## Question: How many ions reach the sidewall of a trench below a collisionless sheath?

I am modelling the oxygen-plasma step of SiO$_2$ growth on a biased wafer. The O$_2^+$ ions arrive with a vertical energy of 100 eV, and the wafer carries long, deep trenches with vertical walls. If every ion moved exactly along the wafer normal, the walls would receive none. The ions also have a transverse temperature $T_i$, so some do hit the walls. How do I derive the ion flux on the wall at depth $z$ from the flux $G$ on a flat wafer, and how does it fall with depth?

## Answer

For a trench of width $w$, the flux on either wall is

$$
\Gamma(z)=\frac{G\,\sigma}{\sqrt{2\pi}}\left[1-\exp\!\left(-\frac{w^2}{2\sigma^2z^2}\right)\right],\qquad \sigma=\sqrt{\frac{k_BT_i}{2eV}} .
$$

Here $eV$ is the vertical kinetic energy of an ion at the wafer, and $\sigma$ is the standard deviation of its lateral-to-vertical velocity ratio. The derivation follows the transverse velocity through the sheath and then counts straight trajectories in the trench.

### Premises and conventions

The $z$ axis points into the wafer, with $z=0$ at the trench mouth. The walls are the planes $x=0$ and $x=w$, and the trench is infinitely long in $y$. All fluxes count ions per unit area of the surface they cross or strike, per unit time.

1. The sheath is planar and collisionless. Its electric field points along $z$, and there is no magnetic field.
2. At the sheath edge, the transverse velocities are Maxwellian with temperature $T_i$.
3. All ions reach the plane $z=0$ with the same vertical energy $eV$. This value includes the vertical energy they had on entering the sheath.
4. The flux $G$ through the plane $z=0$ is uniform across the mouth and equals that on a flat wafer.
5. Inside the trench no force acts and no collision occurs. $\Gamma$ counts first impacts, so reflected particles are not included.

### Step 1: the distribution of slopes

Let $M$ be the ion mass. By premise 1 there is no force along $x$, so $v_x$ is conserved through the sheath. Its distribution at the mouth is therefore the one at the sheath edge:

$$
g(v_x)=\sqrt{\frac{M}{2\pi k_BT_i}}\;\exp\!\left(-\frac{Mv_x^2}{2k_BT_i}\right).
$$

By premise 3, every ion has the vertical velocity

$$
v_z=\sqrt{\frac{2eV}{M}} .
$$

A flux through a horizontal plane weights each ion by its $v_z$. Since $v_z$ is the same for all ions here, this weight cancels on normalisation, and $g$ describes the ions in the flux as well as those in the density.

Define the slope $u=v_x/v_z$. Dividing a Gaussian variable by a constant gives another Gaussian variable, whose variance is

$$
\sigma^2=\frac{\langle v_x^2\rangle}{v_z^2}=\frac{k_BT_i/M}{2eV/M}=\frac{k_BT_i}{2eV}.
$$

The mass has cancelled. The normalised slope distribution is

$$
f(u)=\frac{1}{\sqrt{2\pi}\,\sigma}\;e^{-u^2/(2\sigma^2)} .
$$

The slope is the tangent of the angle between the normal and the projection of the velocity on the $x$–$z$ plane, so no small-angle approximation has been made.

### Step 2: from the mouth to the wall

Consider the wall at $x=w$. An ion that enters at $x_0$ follows the straight line $x=x_0+uz$ by premise 5. It strikes this wall at depth $z$ if

$$
x_0=w-uz,\qquad u>0 .
$$

Now fix $u$ and consider the wall strip between $z$ and $z+dz$. The ions that strike it come from a strip of the mouth of width

$$
|dx_0|=u\,dz .
$$

Per unit length in $y$, ions with slopes between $u$ and $u+du$ therefore arrive on the wall strip at the rate

$$
G\,f(u)\,du\;u\,dz .
$$

Motion along $y$ does not alter this count, because the flux and the trench are uniform in that direction.

The starting point must lie inside the mouth. The condition $x_0\ge 0$ gives

$$
u\le\frac{w}{z}.
$$

An ion with a larger slope would have had to start beyond the opposite edge, where the wafer surface blocks it. This upper limit is the shadowing by the trench.

### Step 3: the integral

Dividing the rate by $dz$ and adding all permitted slopes gives

$$
\Gamma(z)=G\int_0^{w/z}u\,f(u)\,du
=\frac{G}{\sqrt{2\pi}\,\sigma}\int_0^{w/z}u\,e^{-u^2/(2\sigma^2)}\,du .
$$

The integrand has the antiderivative $-\sigma^2e^{-u^2/(2\sigma^2)}$. Inserting the limits yields

$$
\boxed{\;\Gamma(z)=\frac{G\sigma}{\sqrt{2\pi}}\left[1-\exp\!\left(-\frac{w^2}{2\sigma^2z^2}\right)\right]\;}
$$

Since $f(u)=f(-u)$, the wall at $x=0$ receives the same flux.

### Step 4: how the flux falls with depth

The depth $w/\sigma$ separates two limits. For $z\ll w/\sigma$ the exponential vanishes, and

$$
\Gamma\to\frac{G\sigma}{\sqrt{2\pi}} .
$$

Here the mouth admits nearly the whole Gaussian half that heads for the wall, so the flux depends on neither $w$ nor $z$.

For $z\gg w/\sigma$ the exponent is small. Using $1-e^{-q}\to q$ as $q\to0$,

$$
\Gamma\to\frac{G\,w^2}{2\sqrt{2\pi}\,\sigma\,z^2}.
$$

The flux now falls as $1/z^2$. It also decreases with increasing $\sigma$, because a broader distribution leaves fewer ions at the small slopes that reach this depth.

The wall flux stays level near the mouth, bends down around the depth $w/\sigma$ and then joins the $1/z^2$ line, lying below both limits in between. The plot shows $\Gamma$ in units of $G\sigma/\sqrt{2\pi}$ against $z$ in units of $w/\sigma$, so the same curve holds for every trench width and every $\sigma$.

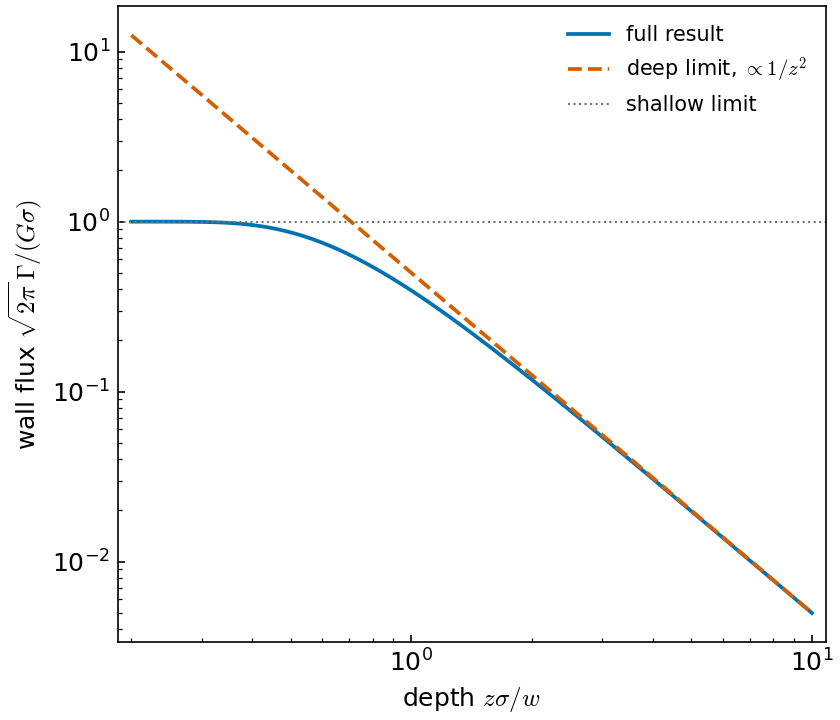

### Step 5: check that no ion is lost

Let the trench have a floor at depth $H$, and define $s=w/(\sigma H)$. The fraction of entering ions that strike the two walls is

$$
P_{\rm wall}=\frac{2}{Gw}\int_0^H\Gamma(z)\,dz .
$$

With $a=w/(\sqrt2\,\sigma)$, integration by parts followed by the substitution $t=a/z$ gives

$$
\begin{aligned}
\int_0^H\left(1-e^{-a^2/z^2}\right)dz
&=H\left(1-e^{-a^2/H^2}\right)+2a\int_{a/H}^{\infty}e^{-t^2}dt\\
&=H\left(1-e^{-a^2/H^2}\right)+a\sqrt\pi\,\operatorname{erfc}\!\left(\frac aH\right).
\end{aligned}
$$

Multiplying by $2\sigma/(w\sqrt{2\pi})$ and using $a/H=s/\sqrt2$,

$$
P_{\rm wall}=\operatorname{erfc}\!\left(\frac{s}{\sqrt2}\right)+\sqrt{\frac2\pi}\;\frac{1-e^{-s^2/2}}{s}.
$$

The floor fraction can be counted separately. An ion with slope $u$ moves sideways by $|u|H$ on its way down. It reaches the floor from a fraction $1-|u|H/w$ of the mouth, provided $|u|<w/H$. Hence

$$
\begin{aligned}
P_{\rm floor}&=2\int_0^{w/H}f(u)\left(1-\frac{uH}{w}\right)du\\
&=\operatorname{erf}\!\left(\frac{s}{\sqrt2}\right)-\sqrt{\frac2\pi}\;\frac{1-e^{-s^2/2}}{s}.
\end{aligned}
$$

Since $\operatorname{erf}+\operatorname{erfc}=1$, the two fractions add up to one. Every ion that enters is counted once.

### Numerical illustration: O$_2^+$ at 100 eV

Take a model trench with $w=$ 40 nm and $H=$ 2000 nm. The transverse ion temperature is assumed to be 600 K, and the flat-wafer flux is assumed to be $G=$ 10¹⁵ cm$^{-2}$ s$^{-1}$. The spread of slopes is then

$$
\sigma=\sqrt{\frac{k_BT_i}{2eV}}=
$$

0.0161, which corresponds to an angle of 0.921 degrees from the normal in the $x$–$z$ projection. The results for this model are:

| Quantity | Value |
|---|---|
| Separating depth $w/\sigma$ | 2490 nm |
| Wall flux just below the mouth | 6.41 × 10¹² cm$^{-2}$ s$^{-1}$ |
| Wall flux at the foot, $z=H$ | 3.46 × 10¹² cm$^{-2}$ s$^{-1}$ |
| Ratio of foot flux to $G$ | 0.00346 |
| Fraction of entering ions that reach the floor | 0.441 |

In a plasma step of 10 s, the foot of the wall receives 0.346 ions per nm$^2$, while a flat wafer receives 100 ions per nm$^2$.